# Ladder identities and the response of asymmetry doublets in a model SO₂ rotor

## The question

In a rigid prolate symmetric top, the two states with projections $+K$ and $-K$ of the angular momentum on the figure axis have the same energy. Asymmetry splits this doublet by an amount $\Delta$.

We model the process gas SO₂ as three rigidly connected point masses: a central mass $M_\mathrm S$ = 32 amu and two end masses $M_\mathrm O$ = 16 amu. The bond length is assumed to be $r$ = 1.4 Å and the bond angle is assumed to be $\theta$ = 120°. All numbers below belong to this model. Nuclear spin and exchange symmetry are left out, so every eigenvalue of the rotor Hamiltonian counts as a level.

The reference doublet has $J=8$ and $K=3$. **Does its splitting grow or shrink, and by what factor, under each of these changes, made one at a time?**

1. The quantum number $J$ rises by one.
2. The quantum number $K$ rises by one.
3. The angle opens to an assumed 122°.
4. The central mass rises to 34 amu.
5. Both end masses rise to 18 amu.
6. Both bonds lengthen to an assumed 1.47 Å.

## Conventions

Angular momenta are in units of $\hbar$, and energies are divided by Planck's constant $h$ and quoted as frequencies. The components along the right-handed principal axes $a,b,c$ of the body obey $[J_a,J_b]=-iJ_c$ and its cyclic permutations. We set $J_z=J_a$, $J_x=J_b$ and $J_y=-J_c$, which restores $[J_x,J_y]=iJ_z$ and its cyclic permutations. With $J_\pm=J_x\pm iJ_y$,

$$[J_z,J_\pm]=\pm J_\pm,\qquad [J_+,J_-]=2J_z,\qquad J_-J_+=\mathbf J^2-J_z(J_z+1).$$

We work at a fixed integer $J$ and a fixed projection on the laboratory axis. The state $|m\rangle$ has $J_z=m$ and $\mathbf J^2=J(J+1)$. Phases are chosen so that the nonzero matrix elements of $J_\pm$ are positive.

## Three ladder identities

### Moving a function past a ladder operator

The first commutator reads $J_zJ_\pm=J_\pm(J_z\pm1)$. Hence $J_\pm|m\rangle$ is either zero or an eigenvector of $J_z$ with eigenvalue $m\pm1$. For any function $f$ that is finite on the integers, $f(J_z)J_\pm|m\rangle=f(m\pm1)J_\pm|m\rangle$. The states $|m\rangle$ form a basis, so

$$f(J_z)\,J_\pm=J_\pm\,f(J_z\pm1).\tag{1}$$

Applying this $k$ times gives $f(J_z)J_\pm^k=J_\pm^k f(J_z\pm k)$.

### Commuting past a power

For an integer $k\ge1$, the product rule for commutators gives one term for each factor $J_-$:

$$[J_+,J_-^k]=\sum_{s=0}^{k-1}J_-^{k-1-s}\,(2J_z)\,J_-^{s}.$$

By (1), $J_zJ_-^s=J_-^s(J_z-s)$. Since the values of $s$ add up to $k(k-1)/2$,

$$[J_+,J_-^k]=k\,J_-^{k-1}\,(2J_z-k+1).\tag{2}$$

### Climbing up and coming back

Write $J_-J_+=F(J_z)$ with $F(m)=J(J+1)-m(m+1)$. Identity (1) gives

$$J_-^{k+1}J_+^{k+1}=J_-^k\,F(J_z)\,J_+^k=J_-^kJ_+^k\,F(J_z+k).$$

Each further step thus adds one factor, and by induction

$$J_-^kJ_+^k=\prod_{s=0}^{k-1}\left[\mathbf J^2-(J_z+s)(J_z+s+1)\right].\tag{3}$$

### The matrix element across a doublet

Take $1\le K\le J$. The expectation value of (3) in $|-K\rangle$, with $k=2{K}$, is the squared norm of $J_+^{2K}|-K\rangle$. Because $F(m)=(J-m)(J+m+1)$, it equals

$$\prod_{s=0}^{2K-1}(J+K-s)(J-K+s+1).$$

Each of the two brackets runs through the integers from $J-K+1$ to $J+K$. The positive square root is therefore

$$\langle K|J_+^{2K}|-K\rangle=\frac{(J+K)!}{(J-K)!}.\tag{4}$$

Identity (2) gives the same element by a second route. Let $n_k$ be the squared norm of $J_-^k|J\rangle$. Since $J_+|J\rangle=0$, (2) yields $n_k=k(2J-k+1)\,n_{k-1}$, so that $n_k=k!\,(2J)!/(2J-k)!$ for $k\le2J$. The squared norm of $J_-^{2K}|K\rangle$ is $n_{J+K}/n_{J-K}$, which is the square of (4).

## The rotor

The $b$ axis bisects the bond angle, the $a$ axis is perpendicular to it in the molecular plane, and both pass through the centre of mass. With $M=M_\mathrm S+2M_\mathrm O$, the moments of inertia are

$$I_a=\frac{2M_\mathrm OM_\mathrm S}{M}\,r^2\cos^2\frac\theta2,\qquad I_b=2M_\mathrm O\,r^2\sin^2\frac\theta2,\qquad I_c=I_a+I_b.$$

The rotational constants are $A=h/(8\pi^2I_a)$, $B=h/(8\pi^2I_b)$ and $C=h/(8\pi^2I_c)$. Their ratios are fixed by one shape parameter,

$$\rho=\frac{I_a}{I_b}=\frac{M_\mathrm S}{M}\cot^2\frac\theta2,\qquad A=\frac B\rho,\qquad C=\frac{B}{1+\rho}.\tag{5}$$

We take $0<\rho<1$, so that $A>B>C$. Using $J_x^2-J_y^2=(J_+^2+J_-^2)/2$, the Hamiltonian $H=AJ_z^2+BJ_x^2+CJ_y^2$ becomes

$$H=\tfrac12(B+C)\,\mathbf J^2+D\,w,\qquad w=J_z^2+\varepsilon V,\qquad V=J_+^2+J_-^2.$$

The energy scale $D$ and the asymmetry $\varepsilon$ are

$$D=A-\frac{B+C}{2}=\frac{B\,(2-\rho^2)}{2\rho(1+\rho)},\qquad \varepsilon=\frac{B-C}{4D}=\frac{\rho^2}{2(2-\rho^2)}.\tag{6}$$

The reference model has $A$ = 64.5 GHz, $B$ = 10.7 GHz and $C$ = 9.21 GHz. These give $\rho$ = 0.167, $D$ = 54.5 GHz and $\varepsilon$ = 0.00704. The prolate symmetric top is the limit $\varepsilon=0$, about which we expand.

## The splitting

The reflection $|m\rangle\to|-m\rangle$ exchanges $J_+$ and $J_-$, because $F(-m)=F(m-1)$. It therefore commutes with $w$. Let $e_\pm$ be the eigenvalues of $w$ whose states reduce to $(|K\rangle\pm|-K\rangle)/\sqrt2$ at $\varepsilon=0$. The term in $\mathbf J^2$ is common to both levels, so we define the signed splitting as $\Delta=D(e_+-e_-)$.

Eliminate all states with $m\ne\pm K$ from the eigenvalue equation $w\psi=e\psi$. For sufficiently small $\varepsilon$, this leaves a two-state problem with the operator

$$K^2+\varepsilon V+\varepsilon^{2}Vg(J_z)V+\varepsilon^{3}Vg(J_z)Vg(J_z)V+\dots,$$

where $g(m)=1/(e-m^2)$ for $m\ne\pm K$ and $g(\pm K)=0$. By the reflection symmetry its two diagonal elements have a common value $d(e)$ and its two off-diagonal elements a common value $t(e)$. Thus $e_\pm=d(e_\pm)\pm t(e_\pm)$. Since $V$ has no diagonal elements, the dependence of $d$ on $e$ starts at order $\varepsilon^2$. To leading order, then, $e_+-e_-=2t(K^2)$.

Each factor $V$ changes $m$ by $\pm2$. The shortest path from $-K$ to $K$ has $K$ steps, each taken with $J_+^2$. Identity (1) moves all the energy denominators on this path to the right:

$$J_+^2\left[g(J_z)J_+^2\right]^{K-1}=J_+^{2K}\prod_{j=1}^{K-1}g(J_z+2j).$$

On $|-K\rangle$, with $e=K^2$, the $j$th factor is $1/[K^2-(2j-K)^2]=1/[4j(K-j)]$. The product of these factors is $1/\{4^{K-1}[(K-1)!]^2\}$. Together with (4), this gives the leading term

$$\boxed{\;\Delta=2D\,\varepsilon^K\,\frac{(J+K)!}{4^{K-1}\,[(K-1)!]^2\,(J-K)!}\;}\tag{7}$$

It is positive, so the symmetric combination lies higher.

Identity (1) also fixes the order of the next term. For $U=\exp(i\pi J_z/2)$ it gives $UJ_\pm^2=-J_\pm^2U$, so $U$ transforms $w(\varepsilon)$ into $w(-\varepsilon)$. It also changes the relative phase of $|K\rangle$ and $|-K\rangle$ by $(-1)^K$, which exchanges the two combinations when $K$ is odd. At fixed $D$ it follows that $\Delta(-\varepsilon)=(-1)^K\Delta(\varepsilon)$. Equation (7) therefore holds for a rigid rotor at fixed $J$ and $K$, as $\varepsilon\to0$, with a relative correction of order $\varepsilon^2$.

## Predictions by reasoning

### Changing a quantum number

**Change 1: higher $J$.** The number of steps and the energy denominators stay the same, while every ladder element on the path grows with $J(J+1)$. The splitting must grow. From (7),

$$\frac{\Delta(J+1,K)}{\Delta(J,K)}=\frac{J+K+1}{J-K+1},$$

so the reference splitting is predicted to double.

**Change 2: higher $K$.** The path gains one step, which costs a factor $\varepsilon$. The matrix element (4) and the denominators change as well, and the combined factor is

$$\frac{\Delta(J,K+1)}{\Delta(J,K)}=\varepsilon\,\frac{(J+K+1)(J-K)}{4K^2}.$$

For $J=8$ and $K=3$ this is $5\varepsilon/3$ = 0.0117. The extra power of $\varepsilon$ decides the sign, and the splitting shrinks.

### Changing the molecule

The masses and the geometry enter (7) through $D\varepsilon^K$. By (6),

$$\Delta\propto\frac{B\,\rho^{2K-1}}{(1+\rho)(2-\rho^2)^{K-1}}.$$

Its logarithmic differential separates a change of scale from a change of shape:

$$d\ln\Delta=d\ln B+S\,d\ln\rho,\qquad S=2{K}-1-\frac{\rho}{1+\rho}+\frac{2(K-1)\rho^2}{2-\rho^2}.\tag{8}$$

The sensitivity $S$ is positive for $K\ge1$ and $0<\rho<1$, because $2{K}-1\ge1$, $\rho/(1+\rho)<1$ and the last term is not negative. For the reference doublet $S$ = 4.91. To predict a finite change, we hold the relevant slope of $\ln\Delta$ at its reference value, multiply by the step and exponentiate.

**Change 3: wider angle.** The end masses move away from the $b$ axis and towards the $a$ axis. Both $B$ and $\rho$ fall, so the splitting shrinks. With $\theta$ in radians, (5) and (8) give

$$\frac{\partial\ln\Delta}{\partial\theta}=-\cot\frac\theta2-\frac{2S}{\sin\theta}.$$

The slope is −11.9 per radian, and the predicted factor is 0.660.

**Change 4: heavier centre.** The central mass lies on the $b$ axis, so $B$ is unchanged, while $I_a$ and $\rho$ grow. The coupling $(B-C)/4$ rises and the scale $D$ of the energy denominators falls. The splitting therefore grows, although none of the three rotational constants does:

$$\frac{\partial\ln\Delta}{\partial\ln M_\mathrm S}=\frac{2M_\mathrm O}{M}\,S.$$

The slope is 2.46, and the predicted factor is 1.16.

**Change 5: heavier ends.** Now $B$ falls as $1/M_\mathrm O$, and $\rho$ falls with the mass fraction $M_\mathrm S/M$. Both effects shrink the splitting:

$$\frac{\partial\ln\Delta}{\partial\ln M_\mathrm O}=-1-\frac{2M_\mathrm O}{M}\,S.$$

The slope is −3.46, and the predicted factor is 0.666. The two mass slopes add up to $-1$, as they must: multiplying all masses by one factor leaves $\rho$ fixed and divides $H$ by that factor.

**Change 6: longer bonds.** The shape parameter does not contain $r$, so $\varepsilon$ is unchanged and the whole Hamiltonian scales as $r^{-2}$. The splitting shrinks by the factor 0.9070. This scaling holds at every order in $\varepsilon$.

## Calculation

We now evaluate each case in two ways. The first is (7), with $D$ and $\varepsilon$ recomputed from (5) and (6) for the changed molecule. The second is numerical diagonalisation of the $(2J+1)$-dimensional matrix of $w$, whose nonzero elements are

$$\langle m|w|m\rangle=m^2,\qquad \langle m+2|w|m\rangle=\langle m|w|m+2\rangle=\varepsilon\sqrt{F(m)F(m+1)}.$$

The off-diagonal element follows from (3) with $k=2$. With the eigenvalues in ascending order and numbered from zero, the doublet consists of numbers $2{K}-1$ and $2{K}$. Their difference, multiplied by $D$, is the size of the splitting. Diagonalising the symmetric and antisymmetric blocks separately for the reference case confirms the sign $e_+>e_-$.

In the table, a factor is the splitting after the change divided by the reference splitting.

| Case | Predicted factor | $\Delta$ from (7), MHz | $\Delta$ by diagonalisation, MHz | Factor by diagonalisation |
|---|---|---|---|---|
| Reference | 1.000 | 197.8 | 196.8 | 1.000 |
| 1. Higher $J$ | 2.000 | 395.6 | 392.5 | 1.994 |
| 2. Higher $K$ | 0.01174 | 2.322 | 2.318 | 0.01178 |
| 3. Wider angle | 0.6595 | 130.0 | 129.5 | 0.6580 |
| 4. Heavier centre | 1.161 | 229.1 | 227.8 | 1.157 |
| 5. Heavier ends | 0.6655 | 130.5 | 130.0 | 0.6606 |
| 6. Longer bonds | 0.9070 | 179.4 | 178.5 | 0.9070 |

In the reference case (7) exceeds the diagonalised value by 0.50 %. Halving $\varepsilon$ divides this relative difference by 4.03, close to the factor 4 that a correction of order $\varepsilon^2$ implies.

All six predicted signs are confirmed, and each predicted factor lies within 1 % of the factor found by diagonalisation. The splitting grows with $J$ and with the central mass. It shrinks with higher $K$, a wider angle, heavier ends and longer bonds. Opening the angle by 1.7 % of its value removes 34 % of the splitting, whereas lengthening the bonds by 5.0 % removes 9.3 %. The angle has the stronger effect because it changes $\varepsilon$, which enters once for each of the $K$ steps across the ladder, while the bond length enters through the single factor $D$.

The bond angle $\theta$ is varied in the figure, which shows the splittings of the $K=3$ and $K=4$ doublets at $J=8$, with $M_\mathrm S$ = 32 amu, $M_\mathrm O$ = 16 amu and $r$ = 1.4 Å held fixed. Both fall by orders of magnitude as the angle opens, and the $K=4$ splitting falls faster because it carries one more power of $\varepsilon$. The leading term (7) follows the diagonalisation closely near the reference angle of 120° and beyond, but overestimates the splitting at small angles, where $\varepsilon$ is larger.

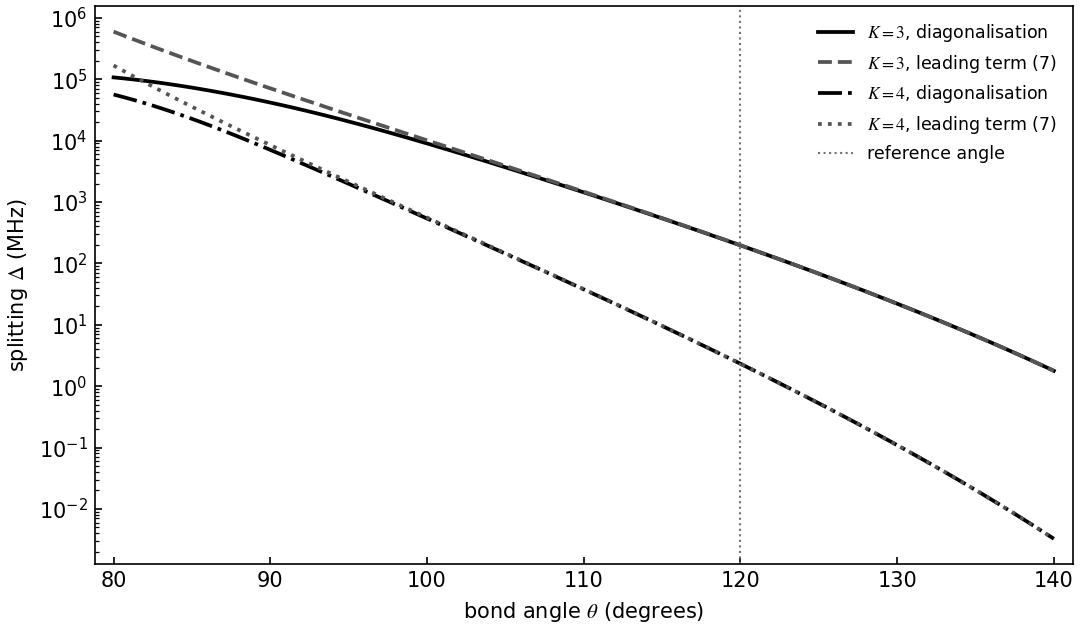

